# Plasmon dispersion and damping with an exchange-correlation kernel

## Model, conventions and result

A bulk plasmon is a longitudinal oscillation of the electron density that continues without an external drive. We derive its frequency and linewidth at small wave number $q$ twice, within linear-response time-dependent density functional theory (TDDFT). Route 1 sums over electron-hole excitations and finds a pole of the density response. Route 2 treats the electrons as an elastic, viscous medium and balances its energy.

The system is a model of an n-doped semiconductor. Electrons of mean density $n$ fill one isotropic, parabolic, three-dimensional band of mass $m^*$ at zero temperature. Their ground state is taken to be uniform and spin-unpolarized. The donors form a rigid, uniform positive background, and the host screens the Coulomb interaction with a constant relative permittivity $\varepsilon_b$. The model has no impurity scattering, phonons or boundaries.

We use effective atomic units, $\hbar=m^*=e^2/(4\pi\varepsilon_0\varepsilon_b)=1$. In terms of the Bohr radius $a_0$, the hartree $E_h$ and the electron mass $m_e$, the units of length and energy are

$$a^*=\varepsilon_b\frac{m_e}{m^*}\,a_0,\qquad E^*=\frac{m^*}{m_e}\frac{E_h}{\varepsilon_b^2}.$$

The Fermi wave number $k_F$, Fermi velocity $v_F$, density parameter $r_s$ and plasma frequency $\omega_p$ obey

$$n=\frac{k_F^3}{3\pi^2},\qquad v_F=k_F,\qquad r_s=\left(\frac{3}{4\pi n}\right)^{1/3}=\frac{(9\pi/4)^{1/3}}{k_F},\qquad \omega_p^2=4\pi n.$$

Perturbations vary as $e^{i(qx-\omega t)}$, response functions are retarded, and every potential is the potential energy of an electron.

TDDFT reproduces the density with independent Kohn-Sham electrons that move in a potential $V_s$. This is the sum of the external potential, the electrostatic (Hartree) potential and the exchange-correlation (xc) potential. To first order in the density change $\delta n$,

$$\delta V_s=\delta V_{\rm ext}+\left[v(q)+f_{xc}(q,\omega)\right]\delta n,\qquad v(q)=\frac{4\pi}{q^2}. \tag{1}$$

Equation (1) defines the xc kernel $f_{xc}$. We assume that near $\omega=\omega_p$ it is analytic in $\omega$ and has the form $f_{xc}(q,\omega)=f(\omega)+O(q^2)$. Its long-wavelength value at the plasma frequency is split into real and imaginary parts, $f(\omega_p)=f_1+if_2$.

Write the complex mode frequency as $\omega=\Omega-i\Gamma/2$, so that the amplitude decays as $e^{-\Gamma t/2}$ and the energy as $e^{-\Gamma t}$. The result to be derived is

$$\Omega^2=\omega_p^2+Bq^2+O(q^4),\qquad B=\frac35v_F^2+nf_1, \tag{2}$$

$$\Gamma=\frac{nq^2\,|f_2|}{\omega_p}+O(q^4). \tag{3}$$

## Route 1: the pole of the density response

### Closing the feedback loop

The Kohn-Sham electrons respond to the total potential, $\delta n=\chi_0\,\delta V_s$. The full response $\chi$ is defined by $\delta n=\chi\,\delta V_{\rm ext}$. Inserting Eq. (1) gives

$$\chi=\frac{\chi_0}{1-(v+f_{xc})\chi_0},\qquad \frac1\chi=\frac1{\chi_0}-v-f_{xc}. \tag{4}$$

A density oscillation without a drive is a pole of $\chi$, so the mode condition is $1=(v+f_{xc})\chi_0$.

### Summing the excitations

First-order perturbation theory for plane waves gives the Lindhard function

$$\chi_0=2\int\frac{d^3k}{(2\pi)^3}\,\frac{\theta_{\mathbf k}-\theta_{\mathbf k+\mathbf q}}{\omega-\Delta+i0},\qquad \Delta=k_xq+\frac{q^2}{2}.$$

The factor 2 counts spin, $\theta_{\mathbf k}$ is 1 inside the Fermi sphere and 0 outside, and $\Delta$ is the energy needed to move an electron from $\mathbf k$ to $\mathbf k+\mathbf q$.

In the term with $\theta_{\mathbf k+\mathbf q}$, substitute $\mathbf k\to-\mathbf k-\mathbf q$. This turns the occupation into $\theta_{\mathbf k}$ and reverses the sign of $\Delta$. With $\langle\cdots\rangle$ denoting the average over the Fermi sphere,

$$\chi_0=n\left\langle\frac1{\omega-\Delta}-\frac1{\omega+\Delta}\right\rangle=n\left\langle\frac{2\Delta}{\omega^2-\Delta^2}\right\rangle. \tag{5}$$

The largest value of $|\Delta|$ is $\Delta_{\max}=k_Fq+q^2/2$, the upper edge of the electron-hole continuum. We require $|\omega|>\Delta_{\max}$, which holds near $\omega_p$ for small enough $q$. No denominator in Eq. (5) then vanishes, the $i0$ can be dropped, and $\chi_0$ is real for real $\omega$.

### Expanding at small wave number

Under the same condition the geometric series converges, for complex $\omega$ as well:

$$\chi_0=2n\left[\frac{\langle\Delta\rangle}{\omega^2}+\frac{\langle\Delta^3\rangle}{\omega^4}+\frac{\langle\Delta^5\rangle}{\omega^6}+\cdots\right].$$

Odd powers of $k_x$ average to zero, and $\langle k_x^2\rangle=\langle k^2\rangle/3=k_F^2/5$. Therefore

$$\langle\Delta\rangle=\frac{q^2}{2},\qquad \langle\Delta^3\rangle=\frac{3}{10}k_F^2q^4+\frac{q^6}{8},$$

while $\langle\Delta^5\rangle$ starts at order $q^6$. Collecting terms and inverting gives

$$\chi_0=\frac{nq^2}{\omega^2}\left[1+\frac35\frac{v_F^2q^2}{\omega^2}+O(q^4)\right],\qquad \frac{nq^2}{\chi_0}=\omega^2-\frac35v_F^2q^2+O(q^4).$$

Multiply the second form of Eq. (4) by $nq^2$ and use $nq^2v=\omega_p^2$. The response becomes

$$\chi=\frac{nq^2}{\omega^2-\omega_p^2-\left[\frac35v_F^2+nf(\omega)\right]q^2+O(q^4)}. \tag{6}$$

### Locating the pole

At $q=0$ the denominator has a simple zero at $\omega_p$, so at small $q$ the zero moves by an amount of order $q^2$. Replacing $f(\omega)$ by $f(\omega_p)$ therefore changes the denominator at order $q^4$. The pole satisfies

$$\Omega^2-\frac{\Gamma^2}{4}-i\Omega\Gamma=\omega_p^2+\left[\frac35v_F^2+nf_1+inf_2\right]q^2+O(q^4).$$

The imaginary part gives $\Gamma=-nq^2f_2/\omega_p+O(q^4)$. The term $\Gamma^2/4$ is then of order $q^4$, and the real part gives Eq. (2).

The sign of $f_2$ follows from absorption. A drive $\delta V_{\rm ext}=A\cos(qx-\omega t)$ delivers a power per volume equal to the mean of $\delta n\,\partial_t\delta V_{\rm ext}$, which is $-\tfrac12\omega A^2\,\mathrm{Im}\,\chi$. A system in its ground state has no energy to give up, so $\mathrm{Im}\,\chi\le0$ for $\omega>0$. Above the continuum $\chi_0$ is real, and Eq. (4) gives $\mathrm{Im}\,f_{xc}=\mathrm{Im}\,\chi/|\chi|^2\le0$. Hence $-f_2=|f_2|$, which proves Eq. (3).

### Reading off the line shape

Near the pole, the denominator of Eq. (6) is $2\omega_p(\omega-\Omega+i\Gamma/2)$ to leading order. The loss function, defined as $L=-v\,\mathrm{Im}\,\chi$, is then

$$L(\omega)=\frac{\omega_p\Gamma/4}{(\omega-\Omega)^2+\Gamma^2/4}.$$

It falls to half its peak value at $\omega=\Omega\pm\Gamma/2$. Thus $\Gamma$ is the full width at half maximum.

## Route 2: equations of motion and energy balance

This route works in real space and time, with no external drive, and makes no use of $\chi_0$.

### Balance laws from the Schrödinger equation

Let all averages vary along $x$ alone. From the occupied Kohn-Sham orbitals $\phi_a$, with spin included in the sum, form the density matrix between two points a distance $s$ apart along $x$:

$$\rho(x,s,t)=\sum_a\phi_a(x+s/2,y,z,t)\,\phi_a^*(x-s/2,y,z,t).$$

The Schrödinger equations for $\phi_a$ and $\phi_a^*$ combine to

$$i\,\partial_t\rho=-\partial_x\partial_s\rho+\left[V_s(x+s/2)-V_s(x-s/2)\right]\rho.$$

The bracket expands as $s\,\partial_xV_s+(s^3/24)\,\partial_x^3V_s+\cdots$. Define the momentum moments $M_j=(-i\partial_s)^j\rho$ at $s=0$. Then $M_0$ is the density, $M_1$ the particle current and $M_2$ the flux of $x$ momentum. Applying $(-i\partial_s)^j$ at $s=0$ for $j=0,1,2,3$ gives

$$\begin{aligned}
\partial_tM_0+\partial_xM_1&=0,\\
\partial_tM_1+\partial_xM_2&=-M_0\,\partial_xV_s,\\
\partial_tM_2+\partial_xM_3&=-2M_1\,\partial_xV_s,\\
\partial_tM_3+\partial_xM_4&=-3M_2\,\partial_xV_s+\tfrac14M_0\,\partial_x^3V_s.
\end{aligned} \tag{7}$$

In the ground state $V_s$ is constant, $M_0=n$, and the odd moments vanish. The second moment is the kinetic pressure $P$, two thirds of the kinetic energy density $\tfrac{3}{10}nk_F^2$:

$$P=\frac15nv_F^2.$$

Now linearize, and introduce the displacement $u(x,t)$ of the electrons through $\delta M_1=n\,\partial_tu$. The first line of Eq. (7) gives $\delta n=-n\,\partial_xu$. Constants of time integration vanish because every perturbation oscillates at a nonzero frequency. The second line becomes Newton's law for a unit volume:

$$n\,\partial_t^2u=-n\,\partial_x\delta V_H-\partial_x\delta M_2-n\,\partial_x\delta V_{xc}. \tag{8}$$

The three forces on the right are electrostatic, kinetic and exchange-correlation forces.

### The electrostatic force

Poisson's equation reads $\partial_x^2\delta V_H=-4\pi\,\delta n=4\pi n\,\partial_xu$. A wave with $q\neq0$ carries no uniform field, so $\partial_x\delta V_H=\omega_p^2u$. The force per volume is $-n\omega_p^2u$, a restoring force independent of wavelength.

### The kinetic force

We close Eq. (7) by ordering its terms in powers of $q$, on the premise that no moment grows relative to $u$ as $q\to0$. A time derivative supplies a factor of order $\omega_p$, and a space derivative supplies a factor $q$. The gradient $\partial_x\delta V_s$ is of order $u$, because of its electrostatic part.

In the linearized equation for an even moment, the potential multiplies odd ground-state moments and drops out. Thus $\partial_t\delta M_j=-\partial_x\delta M_{j+1}$ for even $j$, and the even moments are of order $qu$. It follows that $\partial_x\delta M_2$, $\partial_x\delta M_4$ and $\partial_x^3\delta V_s$ are all of order $q^2u$. The second and fourth lines of Eq. (7) reduce to

$$\partial_t^2u=-\partial_x\delta V_s+O(q^2u),\qquad \partial_t\delta M_3=-3P\,\partial_x\delta V_s+O(q^2u).$$

Eliminating the potential gives $\delta M_3=3P\,\partial_tu+O(q^2u)$. The third line of Eq. (7) then yields

$$\delta M_2=-3P\,\partial_xu+O(q^3u). \tag{9}$$

This is Hooke's law for the strain $\partial_xu$, with longitudinal modulus $3P$. The force per volume is $3P\,\partial_x^2u$.

### The exchange-correlation force

By Eq. (1), $\delta V_{xc}=f_{xc}\,\delta n$. Its force contains two space derivatives of $u$, so to order $q^2$ the kernel can be evaluated at $q=0$ and $\omega=\omega_p$. For a time dependence $e^{-i\omega_pt}$, multiplication by $i$ is the same as applying $-\partial_t/\omega_p$. Hence

$$\delta V_{xc}=f_1\,\delta n-\frac{f_2}{\omega_p}\,\partial_t\delta n,\qquad -n\,\partial_x\delta V_{xc}=n^2f_1\,\partial_x^2u-\frac{n^2f_2}{\omega_p}\,\partial_x^2\partial_tu.$$

The real part of the kernel gives a stress proportional to strain. The imaginary part gives a stress proportional to strain rate. With all three forces, Eq. (8) reads, through order $q^2$,

$$n\,\partial_t^2u=-n\omega_p^2u+C\,\partial_x^2u+\eta\,\partial_x^2\partial_tu, \tag{10}$$

where the modulus and the viscosity are

$$C=3P+n^2f_1,\qquad \eta=-\frac{n^2f_2}{\omega_p}.$$

### Frequency and width from the energy

Multiply Eq. (10) by $\partial_tu$, average over one wavelength (shown by an overbar) and integrate by parts. This gives

$$\frac{d\mathcal E}{dt}=-\eta\,\overline{(\partial_x\partial_tu)^2},\qquad \mathcal E=\frac12\,\overline{n(\partial_tu)^2+n\omega_p^2u^2+C(\partial_xu)^2}.$$

A perturbation of a stable ground state cannot gain energy by itself, so $\eta\ge0$ and $f_2\le0$.

Take a standing wave $u=U\cos qx\,\cos\Omega t$ whose amplitude changes little in one period. Its peak kinetic energy per volume is $n\Omega^2U^2/4$, and its peak potential energy per volume is $(n\omega_p^2+Cq^2)U^2/4$. Equating them gives

$$\Omega^2=\omega_p^2+\frac Cn\,q^2=\omega_p^2+\left[\frac35v_F^2+nf_1\right]q^2,$$

which is Eq. (2). The power lost per volume, averaged over a period, is $\eta q^2\Omega^2U^2/4$. Dividing it by the stored energy $\mathcal E=n\Omega^2U^2/4$ gives the energy decay rate

$$\Gamma=\frac{\eta q^2}{n}=\frac{nq^2|f_2|}{\omega_p},$$

which is Eq. (3). The decaying signal $e^{-i\Omega t-\Gamma t/2}$, for $t>0$, has the power spectrum $1/[(\omega-\Omega)^2+\Gamma^2/4]$. Its full width at half maximum is again $\Gamma$.

## The exchange-only adiabatic kernel

The adiabatic local density approximation (ALDA) takes the xc potential at each point and instant from a uniform gas at the density found there. Its kernel is the second density derivative of the xc energy per volume. In the exchange-only form that energy is Dirac's expression $e_x=-3nk_F/(4\pi)$. Using $dk_F/dn=k_F/(3n)$,

$$\frac{de_x}{dn}=-\frac{k_F}{\pi},\qquad f_x=\frac{d^2e_x}{dn^2}=-\frac{k_F}{3\pi n}=-\frac{\pi}{k_F^2}.$$

This kernel is real, so Eq. (3) gives no width at order $q^2$. The dispersion coefficient is

$$B=\frac35k_F^2-\frac{k_F}{3\pi}=\frac35v_F^2\left(1-\frac{r_s}{r_s^c}\right). \tag{11}$$

The kinetic term scales as $k_F^2$ and the negative exchange term as $k_F$, so exchange wins at low density. The coefficient changes sign at

$$k_F^c=\frac{5}{9\pi},\qquad r_s^c=\frac{9\pi}{5}\left(\frac{9\pi}{4}\right)^{1/3},$$

that is, at $r_s^c$ = 10.9. To leading order the group velocity is $d\Omega/dq=Bq/\omega_p$. For $r_s>r_s^c$ it is negative, and the plasmon frequency of this model initially falls as $q$ grows.

## Worked example: a model doped layer

Assume a mass ratio $m^*/m_e$ = 0.25 and a permittivity $\varepsilon_b$ = 12, in a layer thick enough to be treated as bulk. The units are then $a^*$ = 2.54 nm and $E^*$ = 47.2 meV.

For the kernel take $f_1=-\pi/k_F^2$, and add an imaginary part $f_2=-g\pi/k_F^2$ with an assumed ratio $g$ = 0.1. All values below belong to this model, and the widths are proportional to the assumed $g$. To order $q^2$, Eqs. (2) and (3) give

$$\Omega-\omega_p=\frac{Bq^2}{2\omega_p},\qquad \Gamma=\frac{g\,k_Fq^2}{3\pi\omega_p},$$

with $B$ from Eq. (11). Multiplying a frequency by $E^*$ converts it to an energy. The table uses $q/k_F$ = 0.1.

| $n$ (cm⁻³) | $r_s$ | $\hbar\omega_p$ (meV) | $B/(\tfrac35v_F^2)$ | $q$ (nm⁻¹) | $\hbar(\Omega-\omega_p)$ (meV) | $\hbar\Gamma$ (meV) |
|---|---|---|---|---|---|---|
| 10¹⁸ | 2.44 | 21.4 | 0.775 | 0.0309 | 0.0923 | 0.00536 |
| 10¹⁹ | 1.13 | 67.8 | 0.896 | 0.0667 | 0.727 | 0.0169 |
| 10²⁰ | 0.526 | 214 | 0.952 | 0.144 | 5.26 | 0.0536 |

The ratio $\Delta_{\max}/\omega_p$ is largest in the last row, where it is 0.308, so all three modes lie above the continuum. Exchange lowers the dispersion coefficient by 22.5% in the first row and by 4.85% in the last. The coefficient vanishes at a density of 1.14 × 10¹⁶ cm⁻³.

The small-$q$ expansion can be checked against the unexpanded Eq. (5). Hold the kernel at $f_1+if_2$ across the line. Equation (4) then gives

$$L=\frac{v\,|f_2|}{(1/\chi_0-v-f_1)^2+f_2^2}.$$

The peak lies at $1/\chi_0=v+f_1$, and the half-maximum points lie at $1/\chi_0=v+f_1\pm|f_2|$. Solving these conditions numerically for the middle row gives a shift of 0.730 meV and a full width of 0.0168 meV. Both agree with the table to within 2%.

The unexpanded shift and width follow the $q^2$ laws at small $q$ and leave them gradually, the shift rising above its parabola and the width falling below its own. The curves show both quantities against $q/k_F$ for the middle row, $n$ = 10¹⁹ cm⁻³, with $g$ = 0.1 and the widths magnified ten times. The kernel is held at $f_1+if_2$ throughout, and the mode stays above the continuum over the whole range.

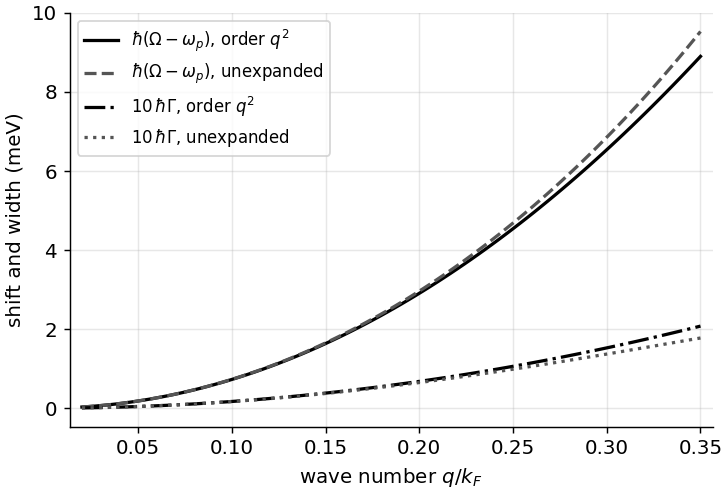

## What each route assumes

### Premises shared by both

- **Uniform gas and weak perturbation.** The ground state is stable, uniform and unpolarized, at zero temperature in one parabolic band. The amplitude is small enough for Eq. (1) to apply.
- **A regular kernel.** The kernel is an input to both routes. It is analytic near $\omega_p$ and finite as $q\to0$. An added term $-b/q^2$ would combine with $v$ and move the squared frequency at $q=0$ from $4\pi n$ to $(4\pi-b)n$.
- **No momentum loss to the host.** This premise makes the width vanish at $q=0$. A friction force $-n\,\partial_tu/\tau$ with relaxation time $\tau$ in Eq. (10) would add $n\Omega^2U^2/(4\tau)$ to the mean power loss, and hence $1/\tau$ to $\Gamma$.

### Premises of route 1

Route 1 uses the plane-wave energies and occupations of all the Kohn-Sham states. It requires $|\omega|>\Delta_{\max}$, which makes the series converge and keeps $\chi_0$ real on the real axis. Under that condition the whole width comes from the kernel.

The Lorentzian shape requires the kernel to vary little across the line. This follows at small $q$ from analyticity, since $\Gamma$ is of order $q^2$. The route delivers the response function itself, and so gives the strength of the loss peak along with its position and width.

### Premises of route 2

Route 2 uses two properties of the ground-state momentum distribution: its odd moments vanish, and its second moment is $P$. It takes the ordering of the moments in powers of $q$ as a premise, in place of the convergence condition of route 1. The average over a period requires $\Gamma\ll\Omega$, which holds at small $q$.

Route 2 does not assume local equilibrium, since Eq. (9) follows from the equations of motion. If the momentum distribution were instead forced to remain a sphere, the pressure would follow $P\propto n^{5/3}$ and the modulus would be $5P/3$. The kinetic part of $B$ would become $v_F^2/3$, and the exchange-only sign change would move to $k_F=1/\pi$, or $r_s$ = 6.03. Keeping the third-moment equation gives the modulus $3P$, and with it the coefficient $\tfrac35v_F^2$ on which the two routes agree.